# Irreducible representations of direct-product groups and parity labels

**Problem.** For a finite group $G=A\times B$, (a) find the classes and (b) construct all irreducible representations (irreps) and their characters. (c) Treat a factor of order two and obtain the parity labels. (d) Build the character table of $D_{2h}$. (e) Apply it to a model of the $\pi$ electrons of naphthalene.

## Premises

**P1.** $G=A\times B$ means that $A$ and $B$ are subgroups of $G$, that they share no element except the identity $E$, that every $R\in A$ commutes with every $S\in B$, and that every element of $G$ is a product $RS$. The order of $G$ is $|G|$, and its number of classes is $k_G$.

**P2.** Representations are given by complex unitary matrices. The irreps of $A$ are $D^a$, with dimension $d_a$ and character $\chi_a=\operatorname{tr}D^a$. Those of $B$ carry the index $b$.

**P3.** For a finite group $K$ define

$$\langle\chi,\chi'\rangle_K=\frac1{|K|}\sum_{g\in K}\chi(g)^*\chi'(g).$$

We use these standard theorems on complex representations:

1. The characters of inequivalent irreps are orthonormal, and equivalent representations have equal characters.
2. A representation is irreducible precisely when $\langle\chi,\chi\rangle_K=1$.
3. There are $k_K$ inequivalent irreps, and their squared dimensions add up to $|K|$.
4. Irrep $j$ occurs $n_j=\langle\chi_j,\chi\rangle_K$ times in a representation with character $\chi$.

## (a) Elements and classes

**Step 1: the factorisation is unique.** If $RS=R'S'$, then $R'^{-1}R=S'S^{-1}$. The left side lies in $A$ and the right side in $B$, so both equal $E$ by P1. Hence $R=R'$ and $S=S'$. It follows that $|G|=|A||B|$, and that a sum over $G$ is a double sum over $R$ and $S$. Because the two subgroups commute,

$$(RS)(R'S')=(RR')(SS').\tag{1}$$

**Step 2: conjugation acts on each factor separately.** For $U\in A$ and $V\in B$, equation (1) gives

$$(UV)(RS)(UV)^{-1}=(URU^{-1})(VSV^{-1}).$$

As $U$ and $V$ run independently through their groups, the first bracket covers the class of $R$ in $A$ and the second covers the class of $S$ in $B$. The class of $RS$ therefore consists of all products of a member of the first class with a member of the second. By Step 1 these products are distinct, and different pairs of classes give disjoint sets. Class sizes thus multiply, and so do the numbers of classes:

$$\boxed{k_G=k_Ak_B.}\tag{2}$$

## (b) The irreps

**Step 3: Kronecker products are representations.** The Kronecker product has the elements $(M\otimes N)_{jl,km}=M_{jk}N_{lm}$, with the index of the first factor varying more slowly. Matrix multiplication gives

$$[(M\otimes N)(M'\otimes N')]_{jl,km}=\sum_{n,p}M_{jn}N_{lp}M'_{nk}N'_{pm}=(MM')_{jk}(NN')_{lm},$$

that is,

$$(M\otimes N)(M'\otimes N')=MM'\otimes NN'.\tag{3}$$

Define the matrices of dimension $d_ad_b$

$$D^{ab}(RS)=D^a(R)\otimes D^b(S),\tag{4}$$

which is unambiguous by Step 1. Equations (3) and (1) yield

$$D^{ab}(RS)\,D^{ab}(R'S')=D^a(RR')\otimes D^b(SS')=D^{ab}\big((RS)(R'S')\big).$$

Thus $D^{ab}$ is a representation of $G$. It is unitary by (3), since $(M\otimes N)^\dagger=M^\dagger\otimes N^\dagger$.

**Step 4: characters multiply.** The trace of (4) is $\sum_{j,l}D^a_{jj}(R)D^b_{ll}(S)$, which factorises:

$$\boxed{\chi_{ab}(RS)=\chi_a(R)\,\chi_b(S).}\tag{5}$$

**Step 5: the products are irreducible and inequivalent.** Insert (5) in the inner product, split the sum by Step 1, and apply theorem 1 to each factor:

$$\langle\chi_{ab},\chi_{a'b'}\rangle_G=\left[\frac1{|A|}\sum_R\chi_a(R)^*\chi_{a'}(R)\right]\left[\frac1{|B|}\sum_S\chi_b(S)^*\chi_{b'}(S)\right]=\delta_{aa'}\delta_{bb'}.$$

Each $\chi_{ab}$ has norm one, so $D^{ab}$ is irreducible by theorem 2. Different pairs $(a,b)$ have orthogonal, hence different, characters and are inequivalent.

**Step 6: the list is complete.** We have constructed $k_Ak_B$ inequivalent irreps. By (2) and theorem 3, this is the number that $G$ possesses. The dimensions confirm the count:

$$\sum_{a,b}(d_ad_b)^2=\sum_a d_a^2\sum_b d_b^2=|A||B|=|G|.$$

**Every complex irrep of the finite group $A\times B$ is therefore equivalent to one of the Kronecker products (4).**

Write a character table as a matrix $X$ with irreps as rows and classes as columns. If the labels belonging to $B$ vary more slowly in both, (5) reads

$$X_G=X_B\otimes X_A.\tag{6}$$

## (c) A factor of order two

**Step 7: the block form.** Let $B=\{E,Z\}$ with $Z^2=E$. This group has two classes and hence two irreps, both one-dimensional by theorem 3. The number $s$ representing $Z$ obeys $s^2=1$, so the table of $B$ is

$$T=\begin{pmatrix}1&1\\1&-1\end{pmatrix}.$$

By (4), each irrep of $A$ gives two irreps of $G$, with $s=\pm1$:

$$D^{as}(R)=D^a(R),\qquad D^{as}(RZ)=s\,D^a(R).$$

In particular, $Z$ is represented by $s$ times the unit matrix, so all basis functions of one irrep share the parity $s$. List first the classes of $A$, then the same classes multiplied by $Z$, and put the rows with $s=+1$ first. With $X=X_A$, equation (6) becomes

$$\boxed{X_G=T\otimes X=\begin{pmatrix}X&X\\X&-X\end{pmatrix}.}\tag{7}$$

**Step 8: inversion.** The inversion $i$ acts on coordinates as $-\mathbf 1$ and commutes with every point operation. If the finite point group $A$ does not contain $i$, then $A$ and $C_i=\{E,i\}$ satisfy P1 and generate $A\times C_i$. Its irreps are labelled $g$ (gerade) for $s=+1$ and $u$ (ungerade) for $s=-1$.

**Step 9: reflection.** The reflection in the plane with unit normal $\mathbf n$ is $\sigma_h=\mathbf 1-2\mathbf n\mathbf n^{\mathsf T}$. For an orthogonal matrix $R$,

$$R\sigma_hR^{-1}=\mathbf 1-2(R\mathbf n)(R\mathbf n)^{\mathsf T},$$

which equals $\sigma_h$ precisely when $R\mathbf n=\pm\mathbf n$. If every element of $A$ meets this condition and $\sigma_h\notin A$, then $A$ and $C_s=\{E,\sigma_h\}$ generate $A\times C_s$. In this text we mark its irreps with a prime for $s=+1$ and a double prime for $s=-1$. For a group containing both $i$ and $\sigma_h$ we adopt the $g/u$ labels.

**Step 10: the selection rule.** Let $\hat Z$ be the unitary operator of $Z$. Take states $\psi$ and $\psi'$ with parities $s$ and $s'$, and an operator with $\hat Z\hat O\hat Z^{-1}=s_O\hat O$. Then

$$\langle\psi'|\hat O|\psi\rangle=\langle\hat Z\psi'|\hat Z\hat O\hat Z^{-1}|\hat Z\psi\rangle=s's_Os\,\langle\psi'|\hat O|\psi\rangle.\tag{8}$$

The element vanishes unless $s's_Os=+1$. Inversion reverses every component of the electric dipole, so $g\to g$ and $u\to u$ dipole transitions are forbidden. The reflection $\sigma_h$ reverses the normal component and preserves the in-plane ones. The normal component therefore vanishes between states of equal reflection parity, and the in-plane components vanish between a primed and a double-primed state.

## (d) The table of $D_{2h}$

The group $D_{2h}$ consists of the eight matrices $\operatorname{diag}(\pm1,\pm1,\pm1)$ acting on $(x,y,z)$. They commute, and each is uniquely $C_{2y}^{\,p}C_{2z}^{\,q}\,i^{\,r}$ with $p,q,r\in\{0,1\}$, where

$$C_{2y}=\operatorname{diag}(-1,1,-1),\qquad C_{2z}=\operatorname{diag}(-1,-1,1).$$

The remaining operations are $C_{2x}=C_{2y}C_{2z}$ and the reflections $\sigma_{xz}=iC_{2y}$, $\sigma_{xy}=iC_{2z}$ and $\sigma_{yz}=iC_{2x}$. Hence

$$D_2=\{E,C_{2y}\}\times\{E,C_{2z}\},\qquad D_{2h}=D_2\times C_i\cong C_2\times C_2\times C_2.$$

Equation (2) gives eight classes. Applying (7) twice gives the table $T\otimes T\otimes T$. The label $\mathrm A$ means symmetric under all three rotations, while $\mathrm B_1$, $\mathrm B_2$ and $\mathrm B_3$ mean symmetric under the one about $z$, $y$ and $x$, respectively.

| Irrep | $E$ | $C_{2y}$ | $C_{2z}$ | $C_{2x}$ | $i$ | $\sigma_{xz}$ | $\sigma_{xy}$ | $\sigma_{yz}$ | Function |
|---|---|---|---|---|---|---|---|---|---|
| $\mathrm A_g$ | 1 | 1 | 1 | 1 | 1 | 1 | 1 | 1 | $1$ |
| $\mathrm B_{1g}$ | 1 | −1 | 1 | −1 | 1 | −1 | 1 | −1 | $xy$ |
| $\mathrm B_{2g}$ | 1 | 1 | −1 | −1 | 1 | 1 | −1 | −1 | $xz$ |
| $\mathrm B_{3g}$ | 1 | −1 | −1 | 1 | 1 | −1 | −1 | 1 | $yz$ |
| $\mathrm A_u$ | 1 | 1 | 1 | 1 | −1 | −1 | −1 | −1 | $xyz$ |
| $\mathrm B_{1u}$ | 1 | −1 | 1 | −1 | −1 | 1 | −1 | 1 | $z$ |
| $\mathrm B_{2u}$ | 1 | 1 | −1 | −1 | −1 | −1 | 1 | 1 | $y$ |
| $\mathrm B_{3u}$ | 1 | −1 | −1 | 1 | −1 | 1 | 1 | −1 | $x$ |

Every operation is represented by a sign, so (8) applies to each one. A dipole component vanishes unless its row equals the product of the rows of the two states.

## (e) Numerical illustration

**Model.** The carbon skeleton of naphthalene is modelled as a honeycomb flake of two fused regular hexagons in the $yz$ plane, with an assumed bond length $\ell$ = 0.14 nm. In units of $\ell$, the coordinates $(y,z)$ are $(\pm\sqrt3/2,\pm1)$ for four sites of type 1, $(\pm\sqrt3,\pm1/2)$ for four of type 2, and $(0,\pm1/2)$ for two of type 3.

Each site carries one $p_x$ orbital. These orbitals are taken as orthonormal, and the position operator as diagonal in them, with the site positions as its values. The Hückel Hamiltonian has zero diagonal and the element $-t$ between bonded sites, with an assumed $t$ = 2.5 eV. Ten non-interacting electrons occupy the levels. All results below belong to this model.

**Reduction.** A site left in place contributes $+1$ to the character if the operation preserves $x$, and $-1$ if it reverses $x$. Displaced sites contribute zero. In the column order of the table,

$$\chi_\pi=(10,\,0,\,-2,\,0,\,0,\,2,\,0,\,-10).$$

Theorem 4 gives $n_j=\tfrac18[10-2\chi_j(C_{2z})+2\chi_j(\sigma_{xz})-10\chi_j(\sigma_{yz})]$, so

$$\Gamma_\pi=2\mathrm B_{1g}\oplus3\mathrm B_{2g}\oplus2\mathrm A_u\oplus3\mathrm B_{3u}.$$

**Levels.** The operations map bonds onto bonds and so commute with the Hamiltonian. Each eigenvector can thus be chosen within one irrep, with signs $s_y=\chi(\sigma_{xz})$ and $s_z=\chi(\sigma_{xy})$. These signs fix all amplitudes from the three amplitudes $c_1,c_2,c_3$ on the sites with $y\ge0$ and $z>0$. Writing the energy as $\varepsilon=-t\lambda$ and summing over bonded neighbours gives

$$\lambda c_1=c_2+c_3,\qquad \lambda c_2=c_1+s_zc_2,\qquad \lambda c_3=(1+s_y)c_1+s_zc_3.$$

For $s_y=-1$ the amplitude $c_3$ equals its own negative and vanishes, leaving $\lambda^2-s_z\lambda-1=0$. For $s_y=+1$ the determinant of the three equations gives $(\lambda-s_z)(\lambda^2-s_z\lambda-3)=0$.

| Irrep | $(s_y,s_z)$ | Roots $\lambda$ | Energies in eV, ascending |
|---|---|---|---|
| $\mathrm B_{3u}$ | $(+,+)$ | $1,\ (1\pm\sqrt{13})/2$ | -5.757, -2.500, 3.257 |
| $\mathrm B_{2g}$ | $(+,-)$ | $-1,\ (-1\pm\sqrt{13})/2$ | -3.257, 2.500, 5.757 |
| $\mathrm B_{1g}$ | $(-,+)$ | $(1\pm\sqrt5)/2$ | -4.045, 1.545 |
| $\mathrm A_u$ | $(-,-)$ | $(-1\pm\sqrt5)/2$ | -1.545, 4.045 |

**Transitions.** Two electrons fill each of the five negative levels. With $\lambda_0=(\sqrt5-1)/2$, the highest occupied orbital is $\mathrm A_u$ at $-\lambda_0t$, and the lowest empty one is $\mathrm B_{1g}$ at $+\lambda_0t$. The product of their rows is $\mathrm B_{1u}$, so the $x$ and $y$ dipole elements vanish.

The energy $\varepsilon=-t\lambda$ is varied in the figure at fixed $t$ = 2.5 eV, and the secular polynomial of each irrep is drawn, divided by $(1+\lambda^2)^{n_j/2}$ to keep the four curves on one scale. The zeros are the ten levels, three each for $\mathrm B_{3u}$ and $\mathrm B_{2g}$ and two each for $\mathrm B_{1g}$ and $\mathrm A_u$, and every $u$ level at $\varepsilon$ has a $g$ partner at $-\varepsilon$. The vertical lines mark the innermost pair, the highest occupied level at -1.545 eV and the lowest empty one at 1.545 eV.

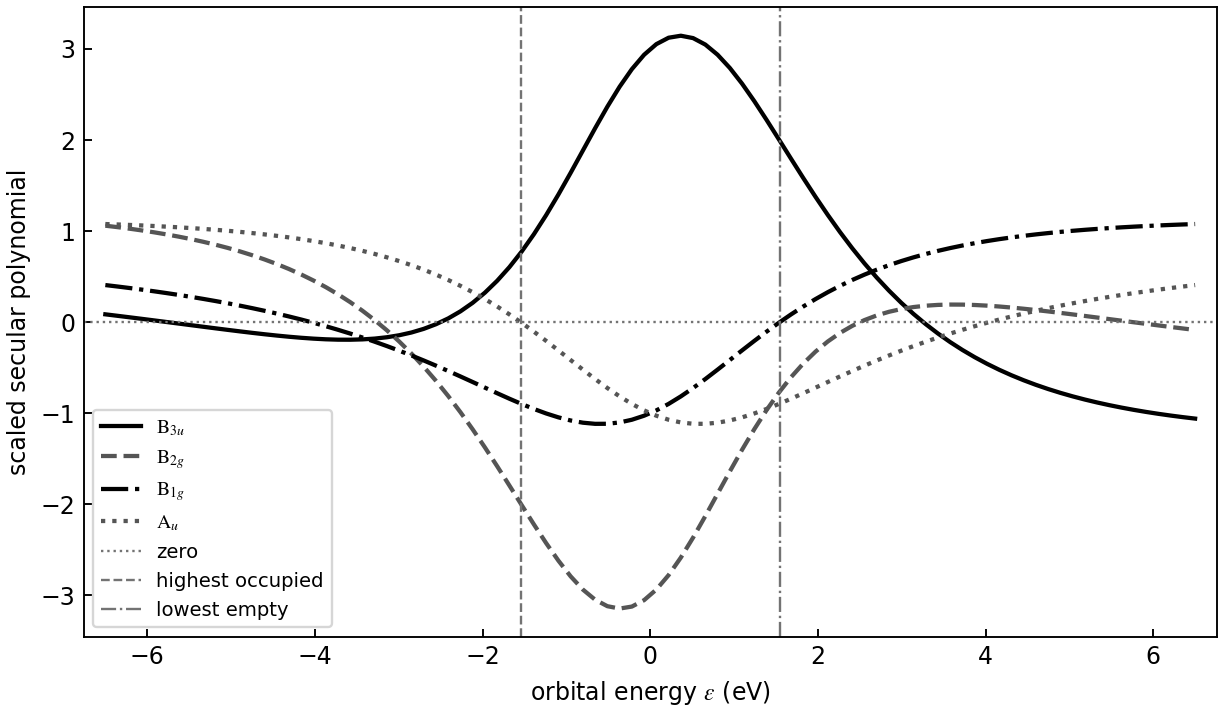

The two orbitals have $c_2=\lambda_0c_1$ and $c_2=-\lambda_0c_1$, respectively. Both are normalised by $4c_1^2(1+\lambda_0^2)=1$, and we choose $c_1>0$. The four quadrants contribute equally to the $z$ element:

$$\langle\mathrm B_{1g}|z|\mathrm A_u\rangle=4c_1^2\left(\ell-\lambda_0^2\frac{\ell}{2}\right)=\frac{1-\lambda_0^2/2}{1+\lambda_0^2}\,\ell=\frac{5+3\sqrt5}{20}\,\ell.$$

The lowest transition of the model is therefore an allowed $u\to g$ transition at $2\lambda_0t$ = 3.090 eV. It is polarised along the central bond and has a transition length of 0.0820 nm. The transition from the same $\mathrm A_u$ orbital to the empty $\mathrm B_{3u}$ orbital, at 4.802 eV, is $u\to u$ and is dipole-forbidden in every polarisation by (8).